The Lanczos method computes an absorption spectrum $S(\omega)$ by turning a huge Hamiltonian matrix into a chain of $M$ vectors, each coupled only to its neighbours. Take an idealized chain with equal couplings, whose spectrum has half-width $h=0.30$ Ha, and follow a wave launched from vector 1 at the central energy $E_0$.

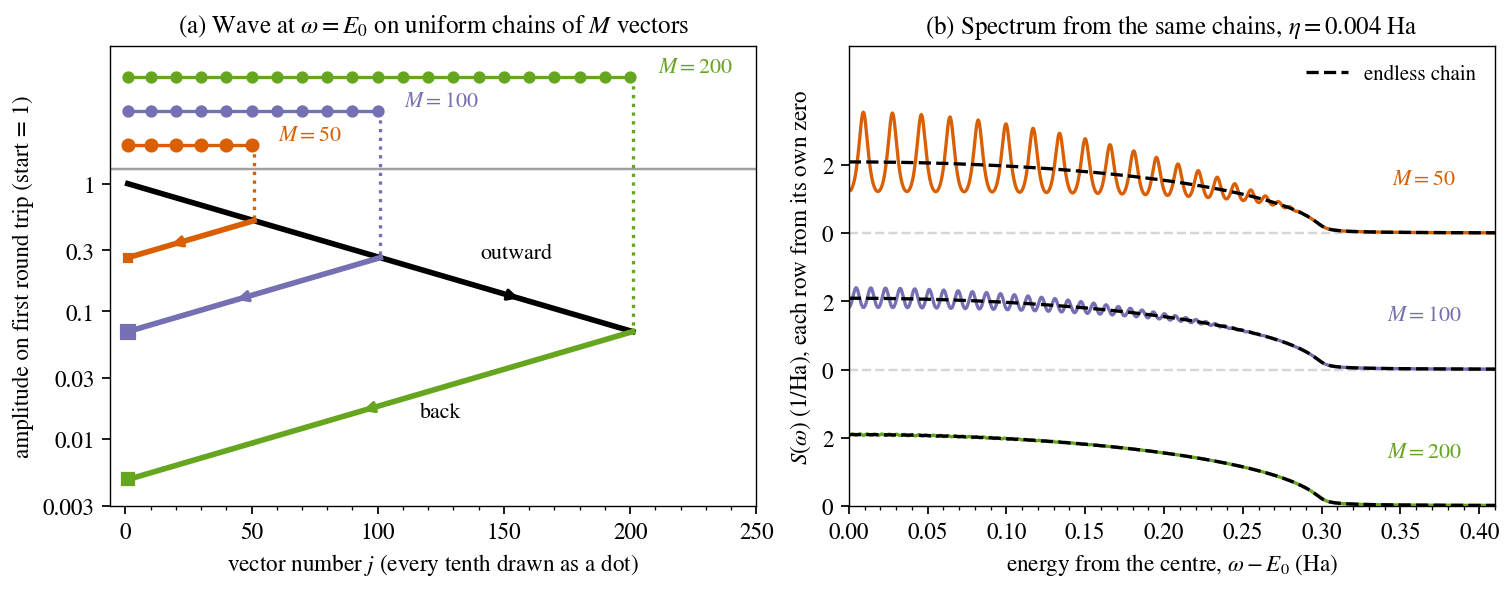

The broadening $\eta$ damps the wave by a factor of about $e^{-\eta/h}$ per link: the black line in (a). At the first missing vector it turns round, and it comes home after $2M$ links with amplitude

$$r\approx e^{-2M\eta/h}.$$

Doubling $M$ therefore squares $r$. Read the height of the orange square, square it, and you have the height of the purple one.

Back at vector 1, the wave reflects again. Near the band centre the arriving and reflected parts add, so the echo changes $S$ by a fraction of up to about $2r$, raising or lowering it according to its phase. For $M=100$ this predicts a ripple of roughly $2\times0.07\times2.1\approx0.3$ Ha$^{-1}$ about the dashed curve; check it at the left of the middle row in (b).

Halve $\eta$, and the same faint echo requires a chain twice as long. The dimension of the original matrix never enters.